# Choi's theorem on complete positivity

A linear map on $d\times d$ matrices is completely positive if and only if one matrix of size $d^2\times d^2$, its Choi matrix, is positive semidefinite. The eigenvectors of this matrix give a shortest set of Kraus operators, and its rank is their number.

## 1. Premises and definitions

**Spaces.** The system has the Hilbert space $\mathbb C^d$, with finite $d$ and a fixed orthonormal basis $|i\rangle$, $i=1,\dots,d$. The complex $d\times d$ matrices form the space $M_d$, with basis $|i\rangle\langle j|$ and entries $X_{ij}=\langle i|X|j\rangle$. Transposition and complex conjugation refer to this basis. The identity matrix is $I$.

An ancilla is a second system, of finite dimension $n$. In a tensor product the ancilla stands first and the system second, and $|i,k\rangle=|i\rangle\otimes|k\rangle$. The partial traces over the first and second factor are $\operatorname{tr}_1$ and $\operatorname{tr}_2$.

**Positive matrices.** $A\ge0$ means that $A$ is Hermitian and $\langle x|A|x\rangle\ge0$ for every vector $|x\rangle$. Three facts are used.

- (F1) By the spectral theorem, a Hermitian matrix has an orthonormal eigenbasis. It is positive semidefinite if and only if no eigenvalue is negative. Its rank is the number of nonzero eigenvalues.
- (F2) If $A\ge0$, then $BAB^\dagger\ge0$, because $\langle x|BAB^\dagger|x\rangle=\langle y|A|y\rangle$ with $|y\rangle=B^\dagger|x\rangle$.
- (F3) Sums and limits of positive semidefinite matrices are positive semidefinite, because sums and limits of nonnegative expectation values are nonnegative.

**Maps.** Every map $\Phi:M_d\to M_d$ is taken to be complex linear. Preservation of the trace is not assumed unless stated. The extension of $\Phi$ that leaves an ancilla untouched is defined on products by

$$(\mathrm{id}_n\otimes\Phi)(A\otimes X)=A\otimes\Phi(X), \tag{1}$$

and on all of $M_n\otimes M_d$ by linearity. The map $\Phi$ is called

- *positive* if $X\ge0$ implies $\Phi(X)\ge0$;
- *$n$-positive* if $\mathrm{id}_n\otimes\Phi$ is positive;
- *completely positive* (CP) if it is $n$-positive for every $n\ge1$.

The case $n=1$ shows that a CP map is positive.

A *Kraus form* of $\Phi$, of length $m$, is a representation

$$\Phi(X)=\sum_{\alpha=1}^{m}K_\alpha XK_\alpha^\dagger \tag{2}$$

with fixed matrices $K_\alpha\in M_d$, the Kraus operators. The zero map has the empty sum as a Kraus form.

**Physical requirement.** Let system and ancilla have the joint density matrix $\rho$, and let $\Phi$ act on the system. If $\Phi$ preserves the trace, then by the Born rule a projective measurement on the output finds the unit vector $|x\rangle$ with probability $\langle x|(\mathrm{id}_n\otimes\Phi)(\rho)|x\rangle$. Whether or not $\Phi$ preserves the trace, complete positivity is the demand that this expectation value be nonnegative for every $n$, $\rho$ and $|x\rangle$. The theorem reduces this infinite family of conditions to one eigenvalue problem.

## 2. Operators as vectors

Take an ancilla with $n=d$ and define the unnormalised vector

$$|\Omega\rangle=\sum_{i}|i,i\rangle,\qquad\langle\Omega|\Omega\rangle=d.$$

The unit vector $|\Omega\rangle/\sqrt d$ has the reduced state $I/d$ on each factor, so it is maximally entangled. To each $K\in M_d$ assign

$$|\psi_K\rangle=(I\otimes K)|\Omega\rangle=\sum_i|i\rangle\otimes K|i\rangle=\sum_{i,k}K_{ki}\,|i,k\rangle. \tag{3}$$

The components of $|\psi_K\rangle$ are the columns of $K$, stacked in order. The assignment is therefore linear and one-to-one, and it reaches every vector of $\mathbb C^d\otimes\mathbb C^d$. Its inverse is

$$K_{ki}=\langle i,k|\psi_K\rangle. \tag{4}$$

It turns the trace inner product of matrices into the inner product of vectors:

$$\langle\psi_K|\psi_L\rangle=\sum_{i,k}\overline{K_{ki}}\,L_{ki}=\operatorname{tr}(K^\dagger L). \tag{5}$$

## 3. The Choi matrix

Since $|\Omega\rangle\langle\Omega|=\sum_{ij}|i\rangle\langle j|\otimes|i\rangle\langle j|$, definition (1) gives

$$C_\Phi:=\sum_{i,j}|i\rangle\langle j|\otimes\Phi(|i\rangle\langle j|)=(\mathrm{id}_d\otimes\Phi)\big(|\Omega\rangle\langle\Omega|\big). \tag{6}$$

This is the *Choi matrix*, taken here without a factor $1/d$. It is a $d\times d$ array of blocks, and block $(i,j)$ is the image of $|i\rangle\langle j|$. It depends linearly on $\Phi$.

**Lemma 1.** The Choi matrix determines the map:

$$\Phi(X)=\operatorname{tr}_1\!\big[(X^T\otimes I)\,C_\Phi\big]. \tag{7}$$

*Proof.* Insert (6). The trace over the first factor gives $\operatorname{tr}(X^T|i\rangle\langle j|)=\langle j|X^T|i\rangle=X_{ij}$. The right side of (7) is then $\sum_{ij}X_{ij}\Phi(|i\rangle\langle j|)$, which equals $\Phi(X)$ by linearity. ∎

Two maps with the same Choi matrix are thus equal. Conversely, the blocks of any $d^2\times d^2$ matrix can be prescribed as the images of the basis $|i\rangle\langle j|$. Maps and Choi matrices correspond one to one.

**Lemma 2.** The matrices $K_1,\dots,K_m$ give a Kraus form of $\Phi$ if and only if

$$C_\Phi=\sum_{\alpha=1}^m|\psi_{K_\alpha}\rangle\langle\psi_{K_\alpha}|. \tag{8}$$

*Proof.* The single term $X\mapsto KXK^\dagger$ has the Choi matrix

$$\sum_{i,j}|i\rangle\langle j|\otimes K|i\rangle\langle j|K^\dagger=\Big(\sum_i|i\rangle\otimes K|i\rangle\Big)\Big(\sum_j\langle j|\otimes\langle j|K^\dagger\Big)=|\psi_K\rangle\langle\psi_K|.$$

Summing over $\alpha$ shows that (2) implies (8). If (8) holds, then $\Phi$ and the map $X\mapsto\sum_\alpha K_\alpha XK_\alpha^\dagger$ have the same Choi matrix, and by Lemma 1 they are equal. ∎

## 4. The theorem

**Theorem (Choi).** For a linear map $\Phi:M_d\to M_d$ with finite $d$, the following statements are equivalent.

- (a) $\Phi$ is completely positive.
- (b) $\Phi$ is $d$-positive.
- (c) $C_\Phi\ge0$.
- (d) $\Phi$ has a Kraus form.

The proof runs around the cycle (a) ⇒ (b) ⇒ (c) ⇒ (d) ⇒ (a).

**(a) ⇒ (b).** Set $n=d$ in the definition of complete positivity.

**(b) ⇒ (c).** The matrix $|\Omega\rangle\langle\Omega|$ is positive semidefinite, since its expectation value in $|x\rangle$ is $|\langle\Omega|x\rangle|^2$. By (6), $C_\Phi$ is its image under $\mathrm{id}_d\otimes\Phi$. By (b) that map is positive, so $C_\Phi\ge0$.

**(c) ⇒ (d).** Let $r=\operatorname{rank}C_\Phi$. By (F1),

$$C_\Phi=\sum_{\alpha=1}^r\lambda_\alpha|e_\alpha\rangle\langle e_\alpha|,\qquad\lambda_\alpha>0,\qquad\langle e_\alpha|e_\beta\rangle=\delta_{\alpha\beta}.$$

Each $\lambda_\alpha$ has a real square root, which can be absorbed into both the ket and the bra. Use (4) to turn the vector $\sqrt{\lambda_\alpha}\,|e_\alpha\rangle$ into a matrix:

$$(K_\alpha)_{ki}=\sqrt{\lambda_\alpha}\,\langle i,k|e_\alpha\rangle. \tag{9}$$

Then $|\psi_{K_\alpha}\rangle=\sqrt{\lambda_\alpha}\,|e_\alpha\rangle$, and the spectral decomposition takes the form (8). By Lemma 2 these $r$ matrices are Kraus operators of $\Phi$.

**(d) ⇒ (a).** Fix any $n$. On a product, (1) and (2) give

$$(\mathrm{id}_n\otimes\Phi)(A\otimes X)=\sum_\alpha(I\otimes K_\alpha)(A\otimes X)(I\otimes K_\alpha)^\dagger.$$

Both sides are linear in $A\otimes X$, and products span $M_n\otimes M_d$. Hence, for every joint matrix $Y$,

$$(\mathrm{id}_n\otimes\Phi)(Y)=\sum_\alpha(I\otimes K_\alpha)\,Y\,(I\otimes K_\alpha)^\dagger.$$

If $Y\ge0$, each term is positive semidefinite by (F2), and so is the sum by (F3). Since $n$ was arbitrary, $\Phi$ is CP. ∎

An ancilla of dimension $d$ and the single input $|\Omega\rangle/\sqrt d$ therefore decide the question for all ancillas and all inputs. If $C_\Phi$ has a unit eigenvector $|e\rangle$ with eigenvalue $\lambda<0$, the output for this input has the negative expectation value $\lambda/d$ in $|e\rangle$.

## 5. The number of Kraus operators

Call the operators (9) *canonical*. By (5) they are orthogonal:

$$\operatorname{tr}(K_\alpha^\dagger K_\beta)=\lambda_\alpha\delta_{\alpha\beta}. \tag{10}$$

**Proposition 1.** The least length of a Kraus form of a CP map is

$$m_{\min}=\operatorname{rank}C_\Phi\le d^2. \tag{11}$$

*Proof.* Let $L_1,\dots,L_m$ be any Kraus operators of $\Phi$. Collect the vectors $|\psi_{L_\beta}\rangle$ as the columns of a $d^2\times m$ matrix $V$. Lemma 2 reads $C_\Phi=VV^\dagger$.

If $V^\dagger|x\rangle=0$, then $C_\Phi|x\rangle=0$. If $C_\Phi|x\rangle=0$, then $\|V^\dagger|x\rangle\|^2=\langle x|C_\Phi|x\rangle=0$. So $C_\Phi$ and $V^\dagger$ have the same kernel. The orthogonal complements of these kernels are the ranges of $C_\Phi$ and of $V$, which gives

$$\operatorname{range}C_\Phi=\operatorname{span}\{|\psi_{L_1}\rangle,\dots,|\psi_{L_m}\rangle\}. \tag{12}$$

A span of $m$ vectors has dimension at most $m$, so $m\ge r$. The canonical operators attain $m=r$. Finally, a matrix of size $d^2\times d^2$ has rank at most $d^2$. ∎

By (12), a Kraus form is shortest if and only if its operators are linearly independent.

**Both extremes occur.** A unitary map $X\mapsto UXU^\dagger$ has $C=|\psi_U\rangle\langle\psi_U|$, of rank 1, with the nonzero eigenvalue $\operatorname{tr}(U^\dagger U)=d$. The completely depolarising map

$$\Delta(X)=\frac{\operatorname{tr}X}{d}\,I$$

sends $|i\rangle\langle j|$ to $\delta_{ij}I/d$. Its Choi matrix is $(I\otimes I)/d$, of rank $d^2$. With the eigenvectors $|i,k\rangle$, equation (9) gives its $d^2$ Kraus operators $|k\rangle\langle i|/\sqrt d$.

**Proposition 2.** The matrices $L_1,\dots,L_m$ are Kraus operators of $\Phi$ if and only if

$$L_\beta=\sum_{\alpha=1}^rW_{\beta\alpha}K_\alpha,\qquad W^\dagger W=I, \tag{13}$$

where the $K_\alpha$ are canonical and $W$ is an $m\times r$ matrix.

*Proof.* Let the $L_\beta$ be Kraus operators. By (12) each $|\psi_{L_\beta}\rangle$ lies in the range of $C_\Phi$, for which the $|\psi_{K_\alpha}\rangle$ are a basis. This gives the expansion in (13), with some coefficients $W_{\beta\alpha}$. For any such expansion,

$$\sum_\beta|\psi_{L_\beta}\rangle\langle\psi_{L_\beta}|=\sum_{\alpha,\alpha'}(W^\dagger W)_{\alpha'\alpha}\,|\psi_{K_\alpha}\rangle\langle\psi_{K_{\alpha'}}|.$$

The matrices $|\psi_{K_\alpha}\rangle\langle\psi_{K_{\alpha'}}|$ are linearly independent, because the vectors are orthogonal and nonzero. The sum therefore equals $C_\Phi$ if and only if $(W^\dagger W)_{\alpha'\alpha}=\delta_{\alpha'\alpha}$. Lemma 2 then gives both directions. ∎

For $m=r$ the matrix $W$ is square, so any two shortest Kraus forms are related by a unitary mixing of their operators.

## 6. Trace, composition and unitary factors

**Trace.** From (6), $(\operatorname{tr}_2C_\Phi)_{ij}=\operatorname{tr}\Phi(|i\rangle\langle j|)$. By linearity $\Phi$ preserves the trace if and only if this equals $\delta_{ij}$. For a Kraus form, cyclicity of the trace gives

$$(\operatorname{tr}_2C_\Phi)_{ij}=\sum_\alpha\langle j|K_\alpha^\dagger K_\alpha|i\rangle=\Big(\sum_\alpha K_\alpha^\dagger K_\alpha\Big)_{ji}.$$

For a CP map, therefore,

$$\Phi\text{ preserves the trace}\iff\operatorname{tr}_2C_\Phi=I\iff\sum_\alpha K_\alpha^\dagger K_\alpha=I. \tag{14}$$

A CP map that preserves the trace is called a *channel*. A channel has $\operatorname{tr}C_\Phi=d$, so $C_\Phi/d$ is a density matrix: the joint output for the maximally entangled input.

Read the canonical operators of a channel as a measurement, in which outcome $\alpha$ has probability $\operatorname{tr}(K_\alpha\rho K_\alpha^\dagger)$. By (10), this probability is $\lambda_\alpha/d$ for the input $\rho=I/d$.

**Composition.** Definition (1) gives

$$\mathrm{id}_n\otimes(\Phi\circ\Psi)=(\mathrm{id}_n\otimes\Phi)\circ(\mathrm{id}_n\otimes\Psi).$$

Two positive maps in succession take positive semidefinite matrices to positive semidefinite matrices. Hence a composition of CP maps is CP.

**Unitary factors.** Let $\Phi'(X)=U\Phi(X)U^\dagger$ with unitary $U$. Then (6) gives

$$C_{\Phi'}=(I\otimes U)\,C_\Phi\,(I\otimes U)^\dagger. \tag{15}$$

A unitary applied after the map changes neither the Choi eigenvalues nor, for a CP map, the least number of Kraus operators.

## 7. Transposition is positive but not completely positive

Let $d\ge2$ and $\mathcal T(X)=X^T$. This map is linear and preserves the trace.

**Positivity.** The transpose of a Hermitian matrix is Hermitian. With $|\bar x\rangle$ the complex conjugate of $|x\rangle$,

$$\langle x|X^T|x\rangle=\sum_{i,j}\bar x_i\,X_{ji}\,x_j=\langle\bar x|X|\bar x\rangle.$$

So $X\ge0$ implies $X^T\ge0$.

**Choi matrix.** Since $\mathcal T(|i\rangle\langle j|)=|j\rangle\langle i|$,

$$C_{\mathcal T}=\sum_{i,j}|i\rangle\langle j|\otimes|j\rangle\langle i|=\sum_{i,j}|i,j\rangle\langle j,i|=:F. \tag{16}$$

This is the SWAP operator, $F|k,l\rangle=|l,k\rangle$. Its eigenvectors are:

- $|i,i\rangle$, and $(|i,j\rangle+|j,i\rangle)/\sqrt2$ for $i<j$, with eigenvalue $+1$ and total multiplicity $d(d+1)/2$;
- $(|i,j\rangle-|j,i\rangle)/\sqrt2$ for $i<j$, with eigenvalue $-1$ and multiplicity $d(d-1)/2$.

The multiplicities add up to $d^2$, so the list is complete. For $d\ge2$ the eigenvalue $-1$ occurs. By the theorem, $\mathcal T$ is not CP and has no Kraus form.

**A two-level ancilla suffices.** Take $|\chi\rangle=(|1,1\rangle+|2,2\rangle)/\sqrt2$. Then

$$(\mathrm{id}_2\otimes\mathcal T)(|\chi\rangle\langle\chi|)=\frac12\sum_{i,j=1}^2|i,j\rangle\langle j,i|,$$

whose expectation value in $(|1,2\rangle-|2,1\rangle)/\sqrt2$ is $-1/2$. Thus $\mathcal T$ is not even 2-positive.

**Entanglement is needed.** A separable state is a mixture $\sum_s\pi_s\,\sigma_s\otimes\rho_s$ of products of density matrices, with weights $\pi_s\ge0$. A positive map sends it to $\sum_s\pi_s\,\sigma_s\otimes\Phi(\rho_s)$. Each product has eigenvalues that are products of nonnegative numbers, so the sum is positive semidefinite by (F3). An input that exposes a positive map as not CP must be entangled.

**Admixture of noise.** For $0\le\eta\le1$ the map $\eta\mathcal T+(1-\eta)\Delta$ is positive by (F3). Its Choi matrix is $\eta F+(1-\eta)(I\otimes I)/d$, with eigenvalues $(1-\eta)/d\pm\eta$. It is CP if and only if

$$\eta\le\frac1{d+1}. \tag{17}$$

At equality the antisymmetric eigenvalues vanish, and the least number of Kraus operators is $d(d+1)/2$.

## 8. Illustration: a relaxing spin-1 triplet

### Model

Model the ground triplet of the NV centre as a spin 1, so that $d=3$. The basis $|+\rangle,|0\rangle,|-\rangle$ consists of the eigenstates of $S_z=\operatorname{diag}(1,0,-1)$. Work in the frame that rotates with the spin Hamiltonian, taken to be diagonal in this basis. By (15), the return to the laboratory frame leaves the Choi eigenvalues unchanged.

The model has four constant positive rates, all assumed parameters. Populations are exchanged between $0$ and $\pm$ at the rate $w_1$, and between $+$ and $-$ at the rate $w_2$, equally in both directions. The column of populations $(\rho_{++},\rho_{00},\rho_{--})$ then evolves with the rate matrix

$$G=\begin{pmatrix}-w_1-w_2&w_1&w_2\\w_1&-2w_1&w_1\\w_2&w_1&-w_1-w_2\end{pmatrix}.$$

The coherences $\rho_{\pm0}$ and $\rho_{0\pm}$ decay at the rate $\Gamma_1$, and $\rho_{+-}$ and $\rho_{-+}$ at the rate $\Gamma_2$. These linear equations define a map $\Phi_t$ for each time $t\ge0$. Since their coefficients are constant, $\Phi_{t+s}=\Phi_t\circ\Phi_s$.

The eigenvectors of $G$ are $(1,1,1)$, $(1,-2,1)$ and $(1,0,-1)$, with eigenvalues $0$, $-3w_1$ and $-(w_1+2w_2)$. Put $\epsilon_1=e^{-3w_1t}$ and $\epsilon_2=e^{-(w_1+2w_2)t}$. Adding the three projectors with the weights $1$, $\epsilon_1$, $\epsilon_2$ gives

$$P=e^{Gt}=\begin{pmatrix}p&u&v\\u&q&u\\v&u&p\end{pmatrix},$$

$$p=\frac13+\frac{\epsilon_1}6+\frac{\epsilon_2}2,\quad q=\frac{1+2\epsilon_1}3,\quad u=\frac{1-\epsilon_1}3,\quad v=\frac13+\frac{\epsilon_1}6-\frac{\epsilon_2}2.$$

Each column of $P$ sums to 1, so $\Phi_t$ preserves the trace. For $t>0$ we have $u>0$. With $y=e^{-w_1t}$ we have $\epsilon_2<y$, and hence $v>(1-y)^2(2+y)/6>0$.

On the basis matrices the map acts as

$$\Phi_t(|i\rangle\langle i|)=\sum_kP_{ki}|k\rangle\langle k|,\qquad\Phi_t(|i\rangle\langle j|)=c_{ij}|i\rangle\langle j|\quad(i\ne j).$$

Here $c_{ij}=c_{ji}$, with $c_{\pm0}=a=e^{-\Gamma_1t}$ and $c_{+-}=b=e^{-\Gamma_2t}$.

### Choi spectrum

Insertion into (6) gives

$$C_{\Phi_t}=\sum_{i\ne k}P_{ki}\,|i,k\rangle\langle i,k|+\sum_{i,j}N_{ij}\,|i,i\rangle\langle j,j|,\qquad N=\begin{pmatrix}p&a&b\\a&q&a\\b&a&p\end{pmatrix}.$$

The six vectors $|i,k\rangle$ with $i\ne k$ are eigenvectors, four with eigenvalue $u$ and two with eigenvalue $v$. The other three eigenvalues are those of $N$. The vector $(1,0,-1)/\sqrt2$ gives $\lambda_3=p-b$. On the remaining basis vectors $(1,0,1)/\sqrt2$ and $(0,1,0)$, the matrix $N$ acts as

$$B=\begin{pmatrix}p+b&\sqrt2\,a\\\sqrt2\,a&q\end{pmatrix},\qquad\lambda_{1,2}=\frac{p+b+q}2\pm\sqrt{\Big(\frac{p+b-q}2\Big)^2+2a^2}. \tag{18}$$

The trace of $B$ is positive, so $B\ge0$ if and only if $\det B\ge0$. By the theorem, $\Phi_t$ is CP if and only if

$$p-b\ge0\qquad\text{and}\qquad q(p+b)-2a^2\ge0. \tag{19}$$

Both expressions vanish at $t=0$. Their slopes there are $\Gamma_2-w_1-w_2$ and $4\Gamma_1-5w_1-w_2-\Gamma_2$. Complete positivity at all times therefore requires

$$w_1+w_2\le\Gamma_2\le4\Gamma_1-5w_1-w_2. \tag{20}$$

This condition is also sufficient. If both inequalities are strict, (19) holds on some interval of times starting at zero. Any $\Phi_t$ is a composition of maps from that interval, and is CP by Section 6. In a case of equality, add $\delta>0$ to both $\Gamma_1$ and $\Gamma_2$, which makes both inequalities strict. Then let $\delta\to0$ and apply (F3) to the Choi matrix.

### Kraus operators

Let (20) hold. The eigenvectors of $B$ are $(\cos\theta,\sin\theta)$ and $(\sin\theta,-\cos\theta)$, where the first row of the eigenvalue equation gives $\tan\theta=(\lambda_1-p-b)/(\sqrt2\,a)$. By (9), a combination of the vectors $|i,i\rangle$ becomes a diagonal matrix:

$$K_1=\sqrt{\lambda_1}\,\operatorname{diag}\Big(\frac{\cos\theta}{\sqrt2},\ \sin\theta,\ \frac{\cos\theta}{\sqrt2}\Big),$$

$$K_2=\sqrt{\lambda_2}\,\operatorname{diag}\Big(\frac{\sin\theta}{\sqrt2},\ -\cos\theta,\ \frac{\sin\theta}{\sqrt2}\Big),\qquad K_3=\sqrt{\frac{\lambda_3}2}\,S_z.$$

The six vectors $|i,k\rangle$ become the jump operators $\sqrt{P_{ki}}\,|k\rangle\langle i|$.

### Numbers

Assume $w_1$ = 0.1 ms⁻¹, $w_2$ = 0.2 ms⁻¹, $\Gamma_1$ = 1 ms⁻¹ and $\Gamma_2$ = 2 ms⁻¹. All values below are results of this model. Condition (20) allows $\Gamma_2$ between 0.30 ms⁻¹ and 3.3 ms⁻¹, so $\Phi_t$ is a channel at all times.

At $t$ = 0.2 ms the entries of $N$ are $p$ = 0.9427, $q$ = 0.9612, $a$ = 0.8187 and $b$ = 0.6703. The Choi eigenvalues and canonical operators are:

| Eigenvalue | Value | Multiplicity | Kraus operator |
|---|---|---|---|
| $\lambda_1$ | 2.4900 | 1 | diag(0.8895, 0.9527, 0.8895) |
| $\lambda_2$ | 0.0842 | 1 | diag(0.1239, -0.2314, 0.1239) |
| $\lambda_3$ | 0.2724 | 1 | 0.3690 $S_z$ |
| $u$ | 0.0194 | 4 | jumps between $0$ and $\pm$, amplitude 0.1393 |
| $v$ | 0.0379 | 2 | jumps between $+$ and $-$, amplitude 0.1946 |

The eigenvalues, counted with multiplicity, sum to 3, as (14) requires. All nine are positive. By (11) this channel needs nine Kraus operators, the largest number possible for a qutrit. For the input $I/3$, the outcome $K_1$ has probability $\lambda_1/3$ = 0.830.

Now assume instead $\Gamma_2$ = 6 ms⁻¹, above the upper limit in (20), and keep the other values. The populations evolve as before and every coherence still decays. Yet (18) gives $\lambda_2$ = -0.0639. For the maximally entangled input, one measurement outcome would have the probability -0.0213. With these rates $\Phi_t$ is not a channel at $t$ = 0.2 ms.

### Relaxation followed by transposition

Return to the first set of rates. Define $S_+=\sqrt2\,(|+\rangle\langle0|+|0\rangle\langle-|)$, $S_-=S_+^\dagger$ and the unitary $R=|+\rangle\langle-|-|0\rangle\langle0|+|-\rangle\langle+|$. Multiplication gives $RS_z^TR^\dagger=-S_z$ and $RS_\pm^TR^\dagger=-S_\pm$. The map $X\mapsto RX^TR^\dagger$ thus reverses all spin components. By (15) it has the Choi spectrum of $\mathcal T$: six eigenvalues $+1$ and three eigenvalues $-1$. This spin reversal is not a channel.

The map $\mathcal T\circ\Phi_t$ is positive at every time, being a composition of positive maps. Its Choi matrix is

$$C_{\mathcal T\circ\Phi_t}=\sum_{i,k}P_{ki}\,|i,k\rangle\langle i,k|+\sum_{i\ne j}c_{ij}\,|i,j\rangle\langle j,i|.$$

The vectors $|i,i\rangle$ have the eigenvalues $p,q,p$. The vectors $(|i,j\rangle\pm|j,i\rangle)/\sqrt2$ have the eigenvalues $P_{ij}\pm c_{ij}$, that is $u\pm a$ twice each and $v\pm b$ once each. At $t=0$ this is the spectrum of SWAP. At $t$ = 0.2 ms the negative eigenvalues are $u-a$ = -0.7993, twice, and $v-b$ = -0.6324.

The difference $u-a$ rises strictly with $t$, from $-1$ towards $1/3$. It has a single zero $t_*$, fixed by

$$e^{-\Gamma_1t_*}=\frac{1-e^{-3w_1t_*}}3.$$

At that time $v-b$ = 0.214 is positive, so $\mathcal T\circ\Phi_{t_*}$ is CP. For later times $\mathcal T\circ\Phi_t=(\mathcal T\circ\Phi_{t_*})\circ\Phi_{t-t_*}$ is a composition of CP maps. In this model, relaxation followed by transposition is therefore positive but not completely positive for $0\le t<t_*$, and is a channel for $t\ge t_*$, with $t_*$ = 1.92 ms.

Of the two branches that start at the SWAP eigenvalue $-1$, $v-b$ crosses zero first, so $u-a$ alone sets the time $t_*$, while the branches that start at $+1$ stay positive. The curves are the Choi eigenvalues of $\mathcal T\circ\Phi_t$ against $t$, for $w_1$ = 0.1 ms⁻¹, $w_2$ = 0.2 ms⁻¹, $\Gamma_1$ = 1 ms⁻¹ and $\Gamma_2$ = 2 ms⁻¹.

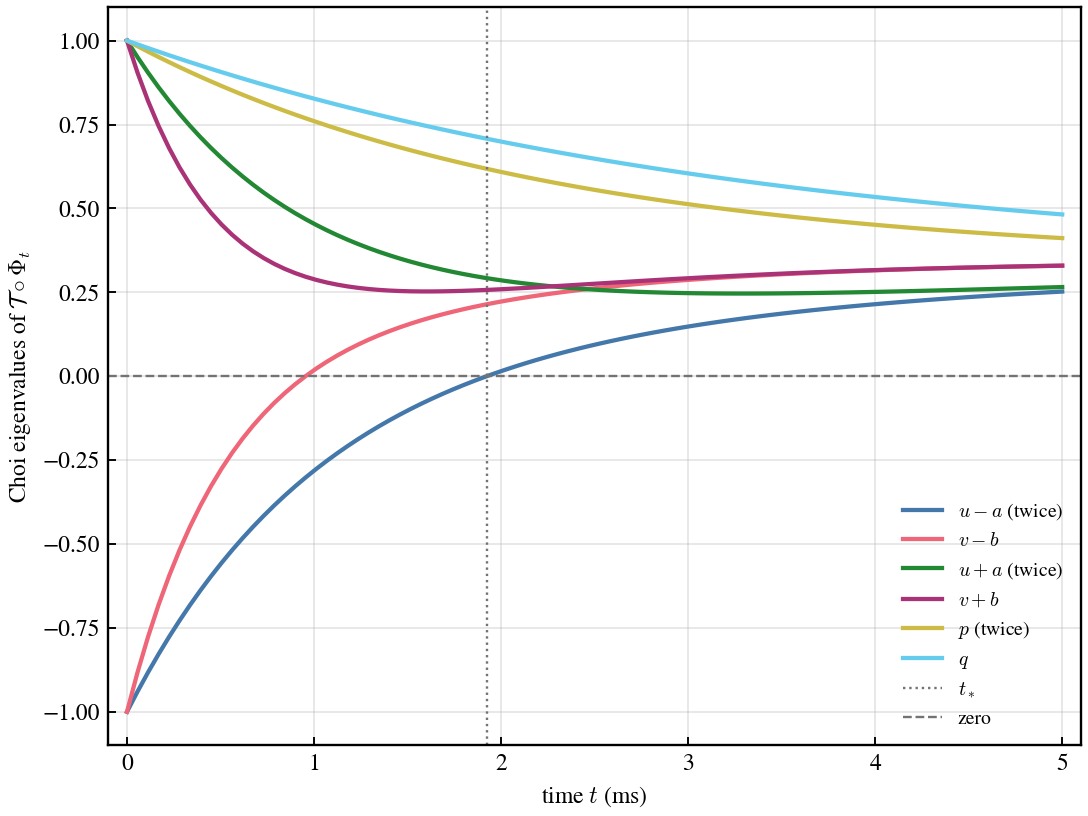

